# Hot H atoms on H/Si(100): how do recombination probability and steady coverage scale?

## Question

I model H atoms arriving on a hydrogen-covered Si(100) surface with flux $F$ (atoms per area and time). The surface has $n_s$ sites per area, each holding at most one H atom, and a fraction $\theta$ is occupied.

An arriving atom is trapped in a mobile "hot" state with probability $s$; otherwise it leaves without reacting. A hot atom visits sites one after another. At an occupied site it forms H₂ with probability $p_r$, and the molecule leaves. At an empty site it sticks with probability $p_s$. If neither happens, it hops on.

What sets the recombination probability and the steady coverage, and where does the behaviour change when I vary each parameter?

## Answer

Without thermal desorption, the steady coverage is $\theta_{ss}=p_s/(p_s+p_r)$ at any nonzero flux, and H₂ leaves at the rate $sF/2$ per area. Thermal desorption introduces a crossover flux, derived below.

I take $s$, $p_r$ and $p_s$ as positive constants, the walks as instantaneous, and each visited site as occupied with probability $\theta$, independently of earlier visits.

### One walk

A visit ends the walk with probability $q=p_r\theta+p_s(1-\theta)$. Summing over the number $m$ of unsuccessful visits gives

$$P=\sum_{m=0}^{\infty}(1-q)^m p_r\theta=\frac{p_r\theta}{p_r\theta+p_s(1-\theta)}=\frac{y}{1+y},\qquad y=\frac{r\theta}{1-\theta},\quad r=\frac{p_r}{p_s}.$$

The mean number of visits is $N=1/q$. Multiplying $p_r$ and $p_s$ by a common factor therefore changes $N$ but leaves $P$ alone.

### Dimensional analysis

Let adsorbed atoms also desorb thermally as H₂, with an assumed first-order loss rate $k$ per adsorbed atom. The quantities with dimensions are $F$, $n_s$ and $k$. At steady state they form one independent dimensionless group, $n_sk/F$. For $k=0$ no group remains, so the steady coverage cannot depend on $F$ or $n_s$.

Sticking adds one adsorbed atom and hot-atom recombination removes one:

$$n_s\frac{d\theta}{dt}=sF(1-2P)-n_sk\theta.$$

With $\tau=sFt/n_s$ and $\kappa=n_sk/(sF)$ this becomes

$$\frac{d\theta}{d\tau}=\frac{1-(1+r)\theta}{1+(r-1)\theta}-\kappa\theta.$$

Thus $s$ enters only through the product $sF$. For $\kappa=0$ the right side vanishes at $\theta_{ss}=1/(1+r)$, where $P=1/2$.

### Limits in coverage and in the probabilities

Expanding $P$, and $\theta_{ss}$ for $k=0$, gives:

| Limit | Leading term and corrections |
|---|---|
| $\theta\to0$ | $P=r\theta-r(r-1)\theta^2+\dots$ |
| $\epsilon=1-\theta\to0$ | $P=1-\epsilon/r-(r-1)\epsilon^2/r^2+\dots$ |
| $r\to0$, fixed $0<\theta<1$ | $P=y-y^2+\dots$ and $\theta_{ss}=1-r+r^2-\dots$ |
| $r\to\infty$, fixed $0<\theta<1$ | $P=1-1/y+1/y^2-\dots$ and $\theta_{ss}=1/r-1/r^2+\dots$ |

Small $p_r$ at fixed $p_s$ means $r\to0$; small $p_s$ at fixed $p_r$ means $r\to\infty$. The crossover $y=1$ lies at $\theta=1/(1+r)$, which is $\theta_{ss}$ itself.

Define a cross section $\sigma$ by writing the hot-atom recombination rate per area as $sFP=\sigma F n_s\theta$. Then

$$\sigma=\frac{\sigma_0}{1+(r-1)\theta},\qquad \sigma_0=\frac{s\,p_r}{p_s n_s}.$$

The low-coverage value is $\sigma_0$, with relative correction $-(r-1)\theta$. At full coverage $\sigma=s/n_s$.

At $\theta_{ss}$ the walk length is $N_{ss}=\tfrac12(1/p_r+1/p_s)$. The smaller probability supplies the larger term, and the two terms cross at $p_r=p_s$.

### Limits in exposure

For $k=0$ and an initially empty surface, separating variables gives

$$\tau=-\frac{2r}{(1+r)^2}\ln\!\left[1-(1+r)\theta\right]-\frac{r-1}{1+r}\,\theta.$$

- **Early:** the expansion $\tau=\theta+r\theta^2+\dots$ inverts to $\theta=\tau-r\tau^2+\dots$.
- **Late:** setting $\theta\to\theta_{ss}$ in the non-logarithmic term gives
$$1-\frac{\theta}{\theta_{ss}}\simeq e^{(1-r)/(2r)}\,e^{-t/t_r},\qquad t_r=\frac{n_s}{sF}\,\frac{2r}{(1+r)^2}.$$
- **Crossover:** the early line $\theta=\tau$ meets the plateau at $Ft=n_s/[s(1+r)]$.

### Limits in flux and thermal loss

For $\kappa>0$ the steady condition is $\kappa(r-1)\theta^2+(\kappa+1+r)\theta-1=0$. The root that tends to $\theta_{ss}$ as $\kappa\to0$ is

$$\theta=\frac{2}{b+\sqrt{b^2+4\kappa(r-1)}},\qquad b=\kappa+1+r.$$

At fixed $r$ its two ends are

$$\theta=\frac1{1+r}-\frac{2r\kappa}{(1+r)^3}+\dots\ (\kappa\to0),\qquad \theta=\frac1\kappa-\frac{2r}{\kappa^2}+\dots\ (\kappa\to\infty).$$

High flux or slow desorption gives the first end; low flux or fast desorption gives the second, where $\theta\simeq sF/(n_sk)$. The leading terms meet at $\kappa=1+r$, which defines the crossover flux

$$F_\times=\frac{n_sk}{s(1+r)},\qquad \frac{\theta(F_\times)}{\theta_{ss}}=\frac{1}{1+\sqrt{2r/(1+r)}}.$$

The hot-atom recombination rate $sFP$ tends to $sF/2$ at high flux. At low flux $P\simeq r\theta$, so it becomes $r s^2F^2/(n_sk)$, quadratic in $F$.

The total H₂ rate keeps one form throughout. Thermal desorption yields $n_sk\theta/2$ molecules per area and time, and the steady balance gives

$$sFP+\tfrac12n_sk\theta=sFP+\tfrac12sF(1-2P)=\tfrac12sF.$$

### Numbers for a model H/Si(100) surface

The assumed parameters are $n_s$ = 7 × 10¹⁴ cm⁻², $s$ = 0.8, $p_r$ = 0.1, $p_s$ = 0.4 and $k$ = 0.001 s⁻¹. The results belong to this model.

They give $r$ = 0.250 and, without thermal loss, $\theta_{ss}$ = 0.800. The cross section is 2.86 Å² at low coverage and 11.4 Å² at full coverage. A hot atom at $\theta_{ss}$ visits 6.25 sites on average.

For a flux of 10¹⁴ cm⁻² s⁻¹ and $k=0$:

- the early line meets the plateau at 7.00 s;
- the late relaxation time is $t_r$ = 2.80 s;
- an empty surface reaches a fraction 0.9 of $\theta_{ss}$ after 10.2 s;
- the steady H₂ rate is 4.00 × 10¹³ cm⁻² s⁻¹.

With the assumed thermal loss included, the steady coverages are:

| $F$ (cm⁻² s⁻¹) | $\kappa$ | $\theta$ from the root | $\theta$ from two terms |
|---|---|---|---|
| 10¹⁰ | 87.5 | 0.0114 | 0.0114 |
| $F_\times$ = 7.00 × 10¹¹ | 1.25 | 0.490 | – |
| 10¹⁴ | 0.00875 | 0.798 | 0.798 |

The first row uses the low-flux expansion and the last row the high-flux expansion. At $F_\times$ the coverage is 0.613 of the value without thermal loss.

The full root for the steady coverage lies below the smaller of its two leading terms, $sF/(n_sk)$ and $1/(1+r)$, most clearly around $F_\times$, and approaches it towards low and high flux. Both are plotted against $F$ with $n_s$ = 7 × 10¹⁴ cm⁻², $s$ = 0.8, $p_r$ = 0.1, $p_s$ = 0.4 and $k$ = 0.001 s⁻¹ held fixed.

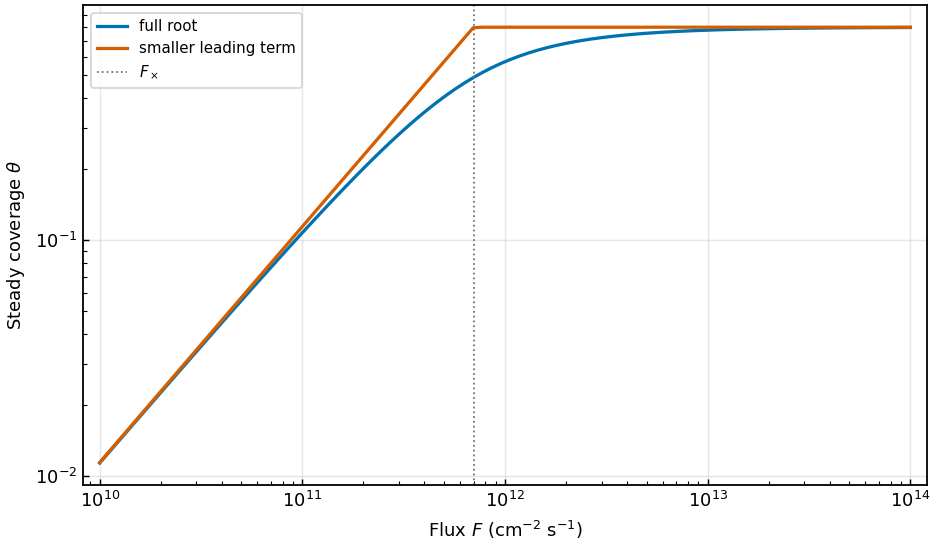

